Dear colleague,

The readings in this letter are made for the exercise and rounded as data are. They describe a phase shifter with a lateral silicon p-n junction at 300 K. The donor density on the n side and the acceptor density on the p side have the same value, N = 5 × 10¹⁷ cm⁻³. V denotes the reverse bias, counted positive.

READINGS

Junction capacitance per unit length at V = 0: c₀ = 334 pF/m.
Junction capacitance per unit length at V₁ = 4 V: c₁ = 143 pF/m.
Standard error of each capacitance: 2 pF/m.

An interferometer carries this junction along L = 8 mm of one arm. At the wavelength λ = 1550 nm its output goes from a maximum at V = 0 to the next minimum at Vπ = 3.82 V, with a standard error of 0.05 V. The other arm stays at zero bias.

Three quantities are to be found: the barrier Φ across the junction at zero bias, the height h of the junction plane, and the optical strength K defined below. From Φ and the measured Vπ I then predict the π voltage of a shifter of another length.

PREMISES

The junction is abrupt, planar and uniformly doped, with all dopants ionised. The depletion approximation holds, the bias drops across the junction, and fringe and pad capacitances have been subtracted. The static dielectric constant of silicon is εr = 11.7 (Ioffe Institute, compiled value, 300 K), and ε = εr ε₀.

Added electron and hole densities ΔNe and ΔNh change the index by −(Ae ΔNe + Ah ΔNh), with positive constants Ae and Ah. No other effect changes the phase. A small index change δn(x,y) changes the effective index by the integral of w δn over the cross-section, and the modal weight w has the uniform value u throughout the region swept by the depletion edges.

FROM CHARGE TO PHASE

Let the depletion width grow from W₀ to W. Each edge moves by (W − W₀)/2, so the n side loses N h (W − W₀)/2 electrons per unit length and the p side loses as many holes. With Q′ the magnitude of the charge removed from each side per unit length, both numbers equal Q′/e. The effective index therefore rises by

Δneff = K Q′/e, where K = u(Ae + Ah).

A phase change of π requires 2π Δneff L/λ = π. Writing Q′ = C′avg Vπ, where C′avg is the capacitance per unit length averaged over the bias from 0 to Vπ, we get

Vπ L = (λe/2) / (K C′avg).

The data fix the product K. Multiplying u by a factor and dividing Ae and Ah by the same factor leaves every reading unchanged, so u and Ae + Ah cannot be separated here.

THE JUNCTION

The field rises linearly from each depletion edge to the junction. Its integral is the total barrier:

Φ + V = e N W²/(4ε).

The depleted charge per unit length on one side is e N h W/2 = h √[e ε N (Φ + V)]. Its derivative with respect to V is the capacitance

C′(V) = εh/W = c₀ √[Φ/(Φ + V)].

Set r = (c₀/c₁)². The two capacitance readings then give

Φ = V₁/(r − 1) = 0.898 V,
h = 2c₀ √[Φ/(e ε N)] = 220 nm.

THE OPTICAL STRENGTH

Averaging C′(V) over the swing gives

C′avg = 2c₀/(1 + s), with s = √(1 + Vπ/Φ).

Here s = 2.29 and C′avg = 203 pF/m. The phase-charge law yields

K = λe(1 + s)/(4 L Vπ c₀) = 2.00 × 10⁻¹⁴ m.

The effective index rises by λ/(2L) = 9.69 × 10⁻⁵ over the swing. Since Φ follows from V₁ and r, neither N, εr nor h enters K: the capacitance readings supply the charge directly.

HOW THE ERRORS CARRY THROUGH

I treat the errors of c₀, c₁ and Vπ as independent and keep first order. V₁, L, λ and εr are taken as free of error. For N I assume a relative standard error of 4 percent, independent of the others. Write δX = dX/X for a relative change.

Differentiating Φ = V₁/(r − 1) gives

δΦ = −[2r/(r − 1)] (δc₀ − δc₁).

Since h is proportional to c₀ √(Φ/N),

δh = −δc₀/(r − 1) + r δc₁/(r − 1) − δN/2.

For K, first write s² = 1 + (Vπ/V₁)(r − 1). Differentiation gives

ds/(1 + s) = [(s − 1)/(2s)] δVπ + b(δc₀ − δc₁),
b = Vπ r/[V₁ s(1 + s)].

Inserting this into δK = −δc₀ − δVπ + ds/(1 + s) leaves

δK = −(1 − b) δc₀ − b δc₁ − [(1 + s)/(2s)] δVπ.

With b = 0.690, the contributions to the relative standard error of K are 0.19 percent from c₀, 0.97 percent from c₁ and 0.94 percent from Vπ. Independent contributions add in squares, so the results are

Φ = 0.90 ± 0.03 V,
h = 220 ± 6 nm,
K = 2.00 × 10⁻¹⁴ m, with a relative standard error of 1.4 percent.

A calibration error common to both capacitances acts differently. Setting δc₀ = δc₁ = κ gives δΦ = 0, δh = κ and δK = −κ. Such an error leaves the barrier unchanged, but passes in full to the height and the strength.

A PREDICTION FOR A SECOND LENGTH

Take a shifter with the same cross-section and length L₂ = 6 mm, and call its π voltage V₂. Its phase also has to reach π, so the product of length and removed charge per unit length must be the same as before. That charge is 2c₀Φ(s − 1), hence

s₂ = 1 + (L/L₂)(s − 1),
V₂ = Φ(s₂² − 1) = 5.76 V.

K and c₀ have cancelled, apart from the part c₀ plays in Φ. For the error, use

ds = [(s² − 1)/(2s)] (δVπ − δΦ)

in the derivative of V₂. The result is

δV₂ = q δVπ + (1 − q) δΦ,
q = s₂(1 + s)/[s(1 + s₂)].

Here q = 1.05, so less than a tenth of a relative error in Φ passes to V₂. Φ comes from the capacitances alone, so its error is independent of that of Vπ. The prediction is therefore

V₂ = 5.76 ± 0.08 V.

The voltage-length product rises from 3.06 V cm for the first shifter to 3.46 V cm for the second. The shorter device needs a larger swing, and C′avg = 2c₀/(1 + s) falls as the swing grows. A voltage-length product for this junction therefore has to be quoted with its length or its swing.

The voltage-length product falls as the shifter is made longer, and the curve is steepest at the short end. It is plotted against length for the same cross-section and wavelength, with Φ held at 0.898 V and the curve fixed by the measured Vπ of the first shifter, which is the marked point. The vertical line marks the second length, L₂ = 6 mm.

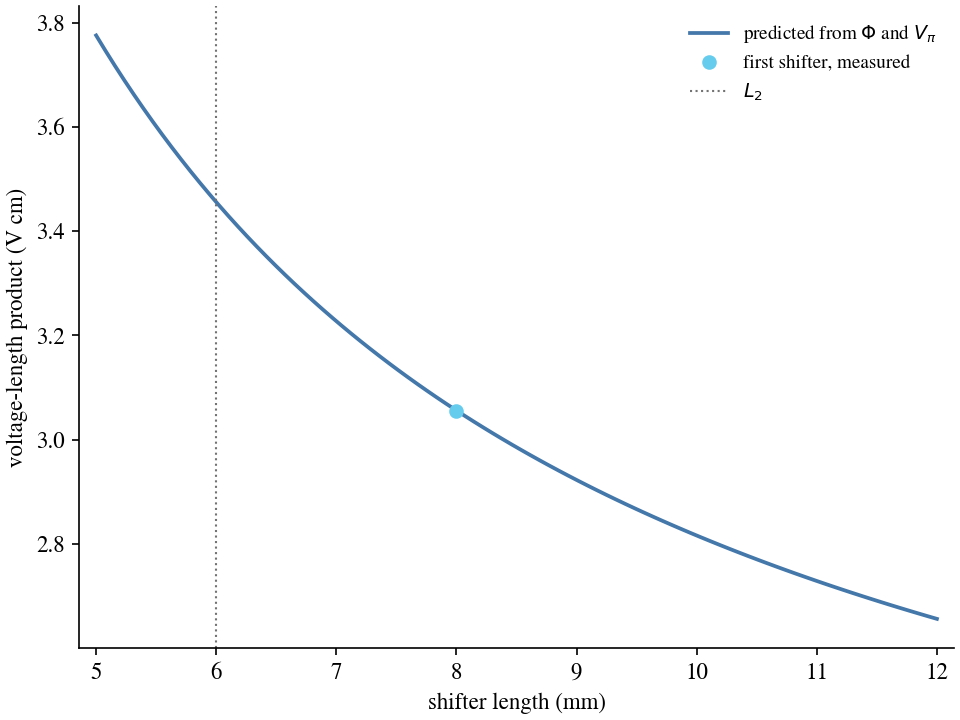

The prediction uses the same premises up to V₂. There the depletion width is 186 nm, so the premises require uniform doping out to 93 nm on either side of the junction, and a uniform modal weight over the region swept by the depletion edges, which ends there. A measured V₂ that differs from the prediction by much more than its combined error would count against at least one of the premises or the stated errors.